# Speed of the saturation front in a cross-flow ALD reactor

In a cross-flow reactor for atomic layer deposition (ALD), a carrier gas sweeps the precursor along walls that consume it until they are saturated. We show that in plug flow the boundary between saturated and bare wall travels at

$$v=\frac{u\,c_0}{c_0+sN_s},$$

where $u$ is the gas speed, $c_0$ the inlet concentration of precursor, $N_s$ the density of surface sites and $s$ the reactive area per gas volume. We first obtain $v$ by counting molecules, then show that such a front develops from a step at the inlet, and finally derive the pulse length needed to coat a given distance.

## 1. Premises

1. **Geometry.** The channel occupies $x\ge 0$ between two parallel plates a distance $h$ apart. Both plates react and the side walls are left out. A slice of width $w$ and length $\Delta x$ has reactive area $2w\,\Delta x$ and gas volume $hw\,\Delta x$, so $s=2/h$.
2. **Plug flow.** The gas moves in the $+x$ direction at a constant speed $u$, which the reaction does not alter. The precursor concentration $c(x,t)$, in molecules per volume, is uniform across the gap. There is no diffusion along the channel.
3. **Gas.** The precursor is an ideal gas of molecular mass $m$ at the uniform temperature $T$, with a Maxwell distribution of thermal velocities. It does not react in the gas phase.
4. **Self-limiting, irreversible reaction.** The walls carry $N_s$ sites per area, and each site consumes one precursor molecule. The occupied fraction is the coverage $\theta(x,t)$. A molecule striking the wall reacts with probability $\beta(1-\theta)$, where the sticking probability $\beta$ of the bare wall is constant. Nothing desorbs from an occupied site, and by-products do not block sites.
5. **Start and inlet.** At $t=0$ the channel has $c=0$ and $\theta=0$. From then on the inlet is held at $c(0,t)=c_0$.

By premise 4, $N_s$ is the number of precursor molecules that a unit area takes up in one saturating pulse.

## 2. Balance equations

Kinetic theory gives the number of molecules striking a unit area per unit time as $c\bar v/4$, with the mean thermal speed $\bar v=\sqrt{8k_BT/(\pi m)}$ and Boltzmann's constant $k_B$. Multiplying by the reaction probability gives the rate at which sites fill:

$$N_s\frac{\partial\theta}{\partial t}=k\,c\,(1-\theta),\qquad k=\frac{\beta\bar v}{4}. \tag{1}$$

The rate coefficient $k$ has the unit of a speed.

Now take a slice of length $\Delta x$ and count per unit cross-section. The slice holds $c\,\Delta x$ molecules in the gas. The flow brings in $uc(x)$ and removes $uc(x+\Delta x)$ per unit time, while the wall area $s\,\Delta x$ removes $s\,\Delta x\,kc(1-\theta)$. Dividing by $\Delta x$ and letting $\Delta x\to0$ gives

$$\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial x}=-s\,k\,c\,(1-\theta). \tag{2}$$

Adding $s$ times Eq. (1) to Eq. (2) cancels the reaction term:

$$\frac{\partial}{\partial t}\left(c+sN_s\theta\right)+u\frac{\partial c}{\partial x}=0. \tag{3}$$

This is a conservation law. The quantity $c+sN_s\theta$ counts free and bound molecules per gas volume, and $uc$ is their flux, because the bound ones do not move.

## 3. Speed of a sharp front

A sharp front is a step at a position $x_f(t)$, with saturated wall behind it and neither precursor nor coverage ahead of it. Behind the step $\theta=1$, so the right side of Eq. (2) vanishes and the flow carries the inlet value $c_0$ unchanged up to the front.

Choose fixed planes $x_1<x_f<x_2$. The number of molecules between them, per unit cross-section, is

$$M=\int_{x_1}^{x_2}\left(c+sN_s\theta\right)dx=(c_0+sN_s)(x_f-x_1).$$

By Eq. (3), $M$ grows at the inflow $uc_0$ through $x_1$ minus the outflow through $x_2$, which is zero. With $v=dx_f/dt$ this reads $(c_0+sN_s)\,v=uc_0$, and therefore

$$\boxed{v=\frac{u\,c_0}{c_0+sN_s}=\frac{u}{1+\gamma}},\qquad \gamma=\frac{sN_s}{c_0}. \tag{4}$$

The two terms of the denominator are the two demands on the supply: to advance by $dx$, the front needs $c_0\,dx$ molecules to fill the gas and $sN_s\,dx$ to saturate the walls. Their ratio $\gamma$ compares the capacity of the walls with the content of the gas.

Equation (4) has three consequences:

- The front is slower than the gas, since $\gamma>0$. It approaches $u$ as $\gamma\to0$.
- For $\gamma\gg1$ the speed tends to $uc_0/(sN_s)=uc_0h/(2N_s)$, which is proportional to the precursor supply per channel width.
- The speed does not contain the sticking probability, because the reaction term cancelled in Eq. (3).

## 4. Solution for a finite reaction rate

Section 3 took the step shape as given. To obtain the shape from the premises, we solve Eqs. (1) and (2) with the scaled variables

$$C=\frac{c}{c_0},\qquad X=\frac{x}{\lambda},\qquad \tau=\frac{t-x/u}{t_s},$$

$$\lambda=\frac{u}{sk},\qquad t_s=\frac{N_s}{kc_0}.$$

Here $\lambda$ is the decay length of the concentration over bare wall, and $t_s$ is the time constant of saturation at concentration $c_0$. The variable $\tau$ measures time from the arrival of the first dosed gas at $x$. Gas with $\tau<0$ was already in the channel at $t=0$ and contains no precursor, so $\theta=0$ at $\tau=0$.

The chain rule gives $\partial_t=t_s^{-1}\partial_\tau$ and $\partial_x=\lambda^{-1}\partial_X-(ut_s)^{-1}\partial_\tau$. Hence $\partial_t+u\,\partial_x=sk\,\partial_X$, and Eqs. (1) and (2) become

$$\frac{\partial\theta}{\partial\tau}=C(1-\theta),\qquad \frac{\partial C}{\partial X}=-C(1-\theta). \tag{5}$$

Define the local exposure $\Phi(X,\tau)=\int_0^\tau C\,d\tau'$. Separating variables in the first equation gives $\theta=1-e^{-\Phi}$. The second equation can be written $\partial_XC=-\partial_\tau\theta$, and integrating it from $0$ to $\tau$ gives

$$\frac{\partial\Phi}{\partial X}=-\theta=-\left(1-e^{-\Phi}\right).$$

The substitution $W=e^\Phi-1$ turns this into the linear equation $\partial_XW=-W$. At the inlet $C=1$, so $\Phi=\tau$ there and

$$W=\left(e^\tau-1\right)e^{-X}.$$

From $\theta=W/(1+W)$ and $C=\partial_\tau\ln(1+W)$ we obtain, for $\tau\ge0$,

$$\theta=\frac{e^\tau-1}{e^\tau+e^X-1},\qquad C=\frac{e^\tau}{e^\tau+e^X-1}. \tag{6}$$

## 5. The solution becomes a travelling front

Introduce $z=X-\tau$. Since $ut_s/\lambda=\gamma$,

$$z=\frac{(1+\gamma)\,x}{ut_s}-\frac{t}{t_s}=\frac{x-vt}{\ell},\qquad \ell=vt_s, \tag{7}$$

where $v$ is the speed of Eq. (4). Dividing the numerators and denominators of Eq. (6) by $e^\tau$ gives

$$\theta=\frac{1-e^{-\tau}}{1-e^{-\tau}+e^z},\qquad C=\frac{1}{1-e^{-\tau}+e^z}.$$

For an observer at fixed $z$, the time $t-x/u=(1-v/u)\,t-\ell z/u$ grows without bound, because $v<u$. The terms $e^{-\tau}$ therefore die out, and both profiles tend to the same curve:

$$\theta,\;C\;\longrightarrow\;\frac{1}{1+\exp\left[(x-vt)/\ell\right]}. \tag{8}$$

This curve keeps its shape and moves at $v$. It takes the values $9/10$ and $1/10$ at $z=-\ln9$ and $z=+\ln9$, so its width between these levels is

$$\Delta=2\ell\ln9=\frac{2vN_s\ln 9}{kc_0}. \tag{9}$$

The width is inversely proportional to $k$, while the speed is independent of it. As $k\to\infty$ the profile becomes the step of Section 3. On a coated length $L$, the front is thus sharp when $\Delta\ll L$.

The approach to steady motion follows from the point $x_{1/2}$ where $\theta=1/2$. There $e^z=1-e^{-\tau}$, so

$$x_{1/2}=vt+\ell\ln\left(1-e^{-\tau}\right), \tag{10}$$

with $\tau$ evaluated at $x_{1/2}$. This point leaves the inlet at $t=t_s\ln2$. It lags behind $vt$, and for large $\tau$ the lag decays as $\ell e^{-\tau}$.

Compared with the travelling front of Eq. (8), the exact coverage of Eq. (6) lags by 5.4 mm at half coverage at $t$ = 50 ms, but by only 1.1 mm at 100 ms. The profiles are plotted for the model reactor of Section 7, with $v$ = 0.803 m/s, $t_s$ = 28.0 ms and $\gamma$ = 5.22. At 200 and 300 ms the exact profile has practically the same shape and is centred on $x=vt$.

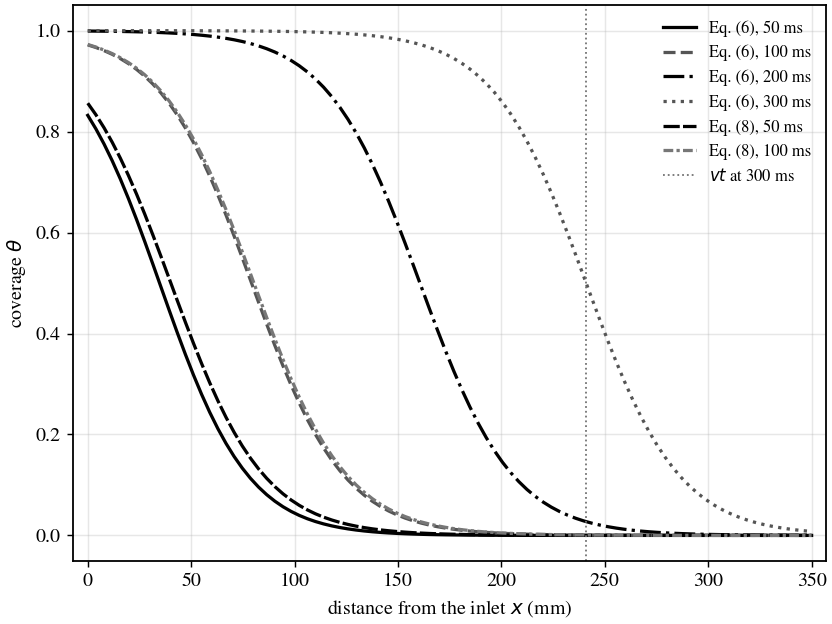

## 6. Pulse length and precursor use

Replace the constant inlet of premise 5 by a pulse that ends at $t=t_p$ and is followed by pure carrier gas. For $\tau>\tau_p=t_p/t_s$ the inlet value is $C=0$. Equations (5) then give $C=0$ at every $X$ and no further change of $\theta$. The final coverage is therefore Eq. (6) at $\tau=\tau_p$.

This coverage falls with $X$, so a target $\theta_*$ is met over the length $L$ if it is met at $X_L=L/\lambda$. Setting $W=\theta_*/(1-\theta_*)$ there and solving for the pulse length gives

$$t_p=t_s\ln\left[1+\frac{\theta_*}{1-\theta_*}\,e^{L/\lambda}\right]. \tag{11}$$

As $k\to\infty$, both $t_s$ and $\lambda$ vanish at a fixed ratio, and $t_p$ tends to

$$t_0=\frac{t_sL}{\lambda}=\frac{sN_sL}{uc_0}=\frac Lv-\frac Lu. \tag{12}$$

The pulse for a sharp front is shorter than the front's travel time $L/v$ by the gas transit time $L/u$. Precursor that is still in the channel when the valve closes continues to feed the front, and the tail of the pulse catches up with it at $x=L$.

Per unit cross-section, the pulse supplies $uc_0t_p$ molecules and the walls up to $L$ bind $sN_s\int_0^L\theta\,dx$. With $sN_s\lambda=uc_0t_s$, the fraction bound is

$$\eta=\frac1{\tau_p}\int_0^{X_L}\theta\,dX=\frac{X_L+\tau_p-\ln\left(e^{\tau_p}+e^{X_L}-1\right)}{\tau_p}, \tag{13}$$

where the integral follows from $\theta=1-\partial_X\ln\left(e^{\tau_p}+e^X-1\right)$.

## 7. Illustration: trimethylaluminium in a 5 mm gap

Consider a model reactor with $h$ = 5 mm and a length $L$ = 300 mm to be coated, run at $T$ = 473 K and $u$ = 5 m/s. Trimethylaluminium enters at a partial pressure $p_0$ = 2 Pa and is treated as a monomer of mass 72 amu. We assume a site density $N_s$ = 4 nm$^{-2}$ and a sticking probability $\beta$ = 0.005, so the results belong to this model surface.

**Speed.** The ideal gas law gives $c_0=p_0/(k_BT)$ = 3.06 × 10²⁰ m$^{-3}$. With $s$ = 400 m$^{-1}$, the wall capacity is $sN_s$ = 1.60 × 10²¹ m$^{-3}$, so $\gamma$ = 5.22. Equation (4) gives

**$v$ = 0.803 m/s.**

The front needs 373 ms to cover the length $L$, which the gas crosses in 60 ms.

**Shape.** The mean thermal speed is 373 m/s, which gives $k$ = 0.466 m/s, $\lambda$ = 26.8 mm and $t_s$ = 28.0 ms. Then $\ell$ = 22.5 mm, and the width from Eq. (9) is $\Delta$ = 98.9 mm. With the inlet held open, the half-coverage point of Eq. (10) closes in on the sharp-front position:

| $t$ (ms) | $vt$ (mm) | $x_{1/2}$ (mm) |
|---|---|---|
| 50 | 40.2 | 34.7 |
| 100 | 80.3 | 79.2 |
| 200 | 160.7 | 160.6 |
| 300 | 241.0 | 241.0 |

**Pulse.** A sharp front would need $t_0$ = 313 ms by Eq. (12). To reach a coverage $\theta_*$ = 0.99 at $x=L$ with the finite reaction rate, Eq. (11) requires $t_p$ = 442 ms. The additional 129 ms moves the partly covered zone past the end of the coated length, and by Eq. (13) the walls up to $L$ bind 70.8 % of the precursor supplied.